MEAN-FREE-PATH ACCUMULATION FOR UMKLAPP-LIMITED PHONONS

Claim and conventions

I want the share A(L) of the lattice thermal conductivity κ that is carried by phonons with mean free path Λ below a chosen length L. The claim is

A(L) = 1 − √(Lmin/L) for L > Lmin, with Lmin = v/(B T ω_D²),

and A(L) = 0 for L ≤ Lmin.

My model crystal has three acoustic branches, all with the isotropic linear dispersion ω = v q. The wavevector magnitude q runs from 0 to q_D, so the angular frequency ω runs from 0 to ω_D = v q_D. No other modes carry heat in the model. The energy stored in a mode relaxes at the rate

1/τ(ω) = B T ω²,

where B is a constant with the unit s/K. This is the relaxation rate of the occupation, not of the wave amplitude. The mean free path is measured along the direction of flight:

Λ(ω) = v τ(ω) = v/(B T ω²).

It falls as ω rises, so its smallest value belongs to ω_D, and that value is Lmin. High temperature means the classical limit, in which ħω_D/(kB T) tends to zero and every mode has the heat capacity kB. The crystal is bulk: its faces add no scattering.

Route 1: Boltzmann equation and a cut in frequency

I apply a small steady temperature gradient dT/dx. Let n be the occupation of a mode and n₀ = 1/(exp(ħω/kB T) − 1) its local equilibrium value. To first order in the gradient, the Boltzmann equation in the relaxation-time form reads

v_x (∂n₀/∂T)(dT/dx) = −(n − n₀)/τ,

so that

n − n₀ = −τ v_x (∂n₀/∂T)(dT/dx).

The equilibrium part n₀ carries no net heat, because v_x changes sign between q and −q while n₀ does not. The heat flux density in a volume V is therefore

j_x = (1/V) Σ ħω v_x (n − n₀)
    = −(dT/dx) (1/V) Σ ħω (∂n₀/∂T) v_x² τ.

The sum runs over all wavevectors and the three branches. Comparing with j_x = −κ dT/dx gives

κ = (1/V) Σ ħω (∂n₀/∂T) v_x² τ.

Now I need three ingredients.

First, the heat capacity of one mode. With x = ħω/(kB T), differentiation gives

ħω ∂n₀/∂T = kB c(x), c(x) = [(x/2)/sinh(x/2)]².

As x → 0, c(x) → 1. In the classical limit each mode thus contributes kB.

Second, the direction average. For isotropic velocities, v_x = v cos θ, and the average of cos²θ over the sphere is 1/3. Hence v_x² averages to v²/3.

Third, the number of modes. One branch has q² dq/(2π²) modes per unit volume between q and q + dq. With q = ω/v and three branches, the density of modes per unit volume and unit angular frequency is

g(ω) = 3ω²/(2π² v³).

Putting these together,

κ = ∫₀^ω_D (1/3) kB v² τ(ω) g(ω) dω
  = ∫₀^ω_D (1/3) kB v² · 1/(B T ω²) · 3ω²/(2π² v³) dω.

The factor ω² from the mode count cancels the factor ω² from the scattering rate. What remains under the integral is the constant kB/(2π² v B T), so equal intervals of frequency carry equal amounts of heat, and

κ = kB ω_D/(2π² v B T).

It remains to select the modes with Λ < L. The condition v/(B T ω²) < L is the same as

ω > ω_L, ω_L = √(v/(B T L)).

For L > Lmin this threshold lies below ω_D. The selected modes fill the interval from ω_L to ω_D, and their conductivity is

κ(Λ < L) = kB (ω_D − ω_L)/(2π² v B T).

Dividing by κ,

A(L) = 1 − ω_L/ω_D = 1 − √(v/(B T ω_D² L)) = 1 − √(Lmin/L).

For L ≤ Lmin the threshold is at or above ω_D, no mode is selected, and A(L) = 0. This completes the first route.

Route 2: equilibrium fluctuations and a branch cut

Here I apply no gradient and make no cut in frequency. I compute how the heat flux fluctuates in equilibrium, put the result into closed form, and read the distribution of relaxation rates from its analytic structure.

For a classical isotropic system in canonical equilibrium, the Green–Kubo theorem states

κ = (1/3) (1/(V kB T²)) ∫₀^∞ ⟨J(t)·J(0)⟩ dt,

where J is the heat flux density integrated over the volume V. I insert a factor exp(−s t) under the integral and call the result K(s), so that K(0) = κ. The variable s has the unit of a rate and serves to separate fast modes from slow ones.

For the phonons I take J = Σ ε_j v_j, where ε_j is the energy of mode j and v_j its velocity vector. The mean of J vanishes because modes come in pairs q and −q of equal mean energy. The fluctuations δε_j of different modes are taken as independent, and each decays exponentially at the rate γ_j = B T ω_j².

The size of the fluctuation follows from classical statistics. The energy of an oscillator is ω times its action, and phase-space volume is uniform in the action. The canonical probability density of ε is therefore exp(−ε/kB T)/(kB T). Its mean is kB T and its mean square is 2(kB T)², so its variance is (kB T)². Thus

⟨J(t)·J(0)⟩ = Σ v² (kB T)² exp(−γ_j t),

and the time integral gives

K(s) = (1/3) (kB v²/V) Σ 1/(s + γ_j).

Let Γ = B T ω_D² be the largest rate and set u = q/q_D, so that γ = Γ u². The sum over modes becomes V · 3q_D³/(2π²) times an integral over u from 0 to 1. With z = s/Γ,

K(s) = (kB v² q_D³/(2π² Γ)) ∫₀¹ u²/(u² + z) du.

At z = 0 the integral equals 1, so the prefactor is κ. Since Γ = B T v² q_D², this prefactor is kB q_D/(2π² B T), the same conductivity as in Route 1. Writing u²/(u² + z) = 1 − z/(u² + z) and integrating,

K(s) = κ [1 − √z arctan(1/√z)].

Now I sort the same modes by rate instead of wavevector. Let m(γ) dγ be the combined weight of modes with rates between γ and γ + dγ:

K(s) = ∫₀^Γ m(γ)/(s + γ) dγ.

Setting s = 0 shows that these modes contribute m(γ) dγ/γ to κ. The density m is what I need, and the closed form of K contains it.

Take s = −γ₁ + iη with 0 < γ₁ < Γ and η → 0 from above. Then

Im 1/(γ − γ₁ + iη) = −η/((γ − γ₁)² + η²).

This is −π times a peak of unit area that contracts onto γ = γ₁. Because m is continuous there,

m(γ₁) = −(1/π) Im K(−γ₁ + i0).

To evaluate the right side, put y = γ₁/Γ, so z = −y + i0 with 0 < y < 1. I take the root with positive real part, as it has for z > 0. It tends to √z = i√y. Then w = 1/√z tends to −ib, with b = 1/√y > 1, and its vanishing real part is positive. I use

arctan w = (1/(2i)) [ln(1 + iw) − ln(1 − iw)].

The first argument tends to 1 + b. The second tends to −(b − 1) from below the real axis, so its logarithm is ln(b − 1) − iπ. Hence

arctan(1/√z) = π/2 − (i/2) ln((b + 1)/(b − 1)).

Multiplying by i√y, the logarithm becomes real and the term π/2 becomes imaginary:

Im K(−γ₁ + i0) = −κ π √y/2.

The density of weight is therefore

m(γ) = (κ/2) √(γ/Γ) for 0 < γ < Γ.

The mean free path is Λ = v/γ, so Λ < L means γ > v/L. In units of Γ this threshold is v/(ΓL) = Lmin/L. For L > Lmin,

A(L) = (1/κ) ∫ m(γ)/γ dγ, from v/L to Γ
     = ∫ dy/(2√y), from Lmin/L to 1
     = 1 − √(Lmin/L).

For L ≤ Lmin the threshold is at or above the largest rate and A(L) = 0. The second route ends at the same law.

Numbers for a model amplifier die

I evaluate the law at 350 K for a model semiconductor that stands in for the gallium arsenide of an amplifier die. The parameters are assumed, so the results belong to the model and not to the material:

v = 3000 m/s (assumed)
ω_D = 3 × 10¹³ rad/s (assumed)
B = 5 × 10⁻¹⁹ s/K (assumed)

They give Γ = 1.58 × 10¹¹ s⁻¹, Lmin = 19.0 nm and κ = 40.0 W/(m K). The accumulation is:

L = 50 nm: A = 0.383
L = 200 nm: A = 0.691
L = 1000 nm: A = 0.862
L = 5000 nm: A = 0.938

Solving the law for the length at which a share f has accumulated gives L = Lmin/(1 − f)². Half of the conductivity lies below 76.2 nm. A share of 0.9 requires 1900 nm.

A single mean free path hides this spread. If I write κ = C v Λ₁/3 with the total heat capacity C per volume, then Λ₁ is the average of Λ weighted by heat capacity. The weight in u = ω/ω_D is 3u² du and Λ = Lmin/u², so Λ₁ = Lmin ∫₀¹ (3u²/u²) du, here 57.1 nm. The law puts a share √(Lmin/Λ₁) = 0.577 of the conductivity at mean free paths longer than Λ₁.

A single mean free path would put the whole rise from 0 to 1 at Λ₁, the vertical line, whereas the accumulation law A(L) spreads it over several decades of L. The curve is drawn for T = 350 K, v = 3000 m/s, ω_D = 3 × 10¹³ rad/s and B = 5 × 10⁻¹⁹ s/K. It leaves zero at Lmin, reaches only 0.423 at Λ₁ and approaches 1 slowly on the right.

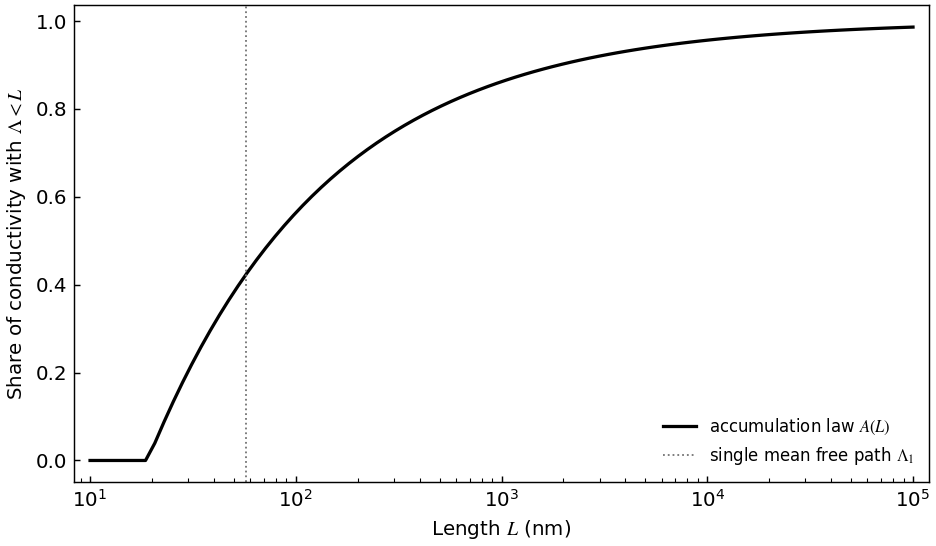

Weighting by conductivity instead gives no finite average. Up to a length M, the integral of L dA is √(Lmin M) − Lmin, which grows without bound as M grows, although κ itself is finite.

For an assumed die thickness of 0.1 mm, modes with Λ above the thickness carry a share 0.0138 of the bulk model's conductivity.

What each route assumes

Both routes use the same model crystal: three equal isotropic acoustic branches, linear dispersion up to a sharp cutoff, the rate B T ω² at all frequencies down to zero, and no scattering at faces. Both use the classical limit.

Route 1 assumes in addition:
– a steady gradient small enough for first order in dT/dx;
– a local temperature that defines n₀;
– a collision term of the form −(n − n₀)/τ, with each mode relaxing independently towards n₀.

Route 2 assumes in addition:
– canonical equilibrium and the Green–Kubo theorem;
– a heat flux that is the sum of mode energies times mode velocities;
– independent energy fluctuations that decay exponentially at the rate B T ω²;
– a continuous density of relaxation rates, so that the limit at the branch cut returns m(γ).

Route 1 also lets me bound the effect of the classical limit while I keep the rate B T ω². I retain c(x) and write r = √(Lmin/L). The share carried by mean free paths above L becomes

R = ∫₀^r c du / ∫₀¹ c du,

where c is taken at x = u x_D and x_D = ħω_D/(kB T). Since sinh(y)/y has a power series with positive coefficients, c falls as frequency rises. Its mean over the interval from 0 to r is then at least its mean over the interval from 0 to 1, so R ≥ r. With c_D = c(x_D), the bounds c_D ≤ c ≤ 1 give R ≤ r/c_D. Together,

r ≤ R ≤ r/c_D.

For the model die x_D = 0.655 and c_D = 0.965. At L = 200 nm the share below L is 0.6914 in the classical limit and 0.6881 with c(x) retained. The classical law overstates the share below L, by at most r(1/c_D − 1), which is 0.0112 at this length.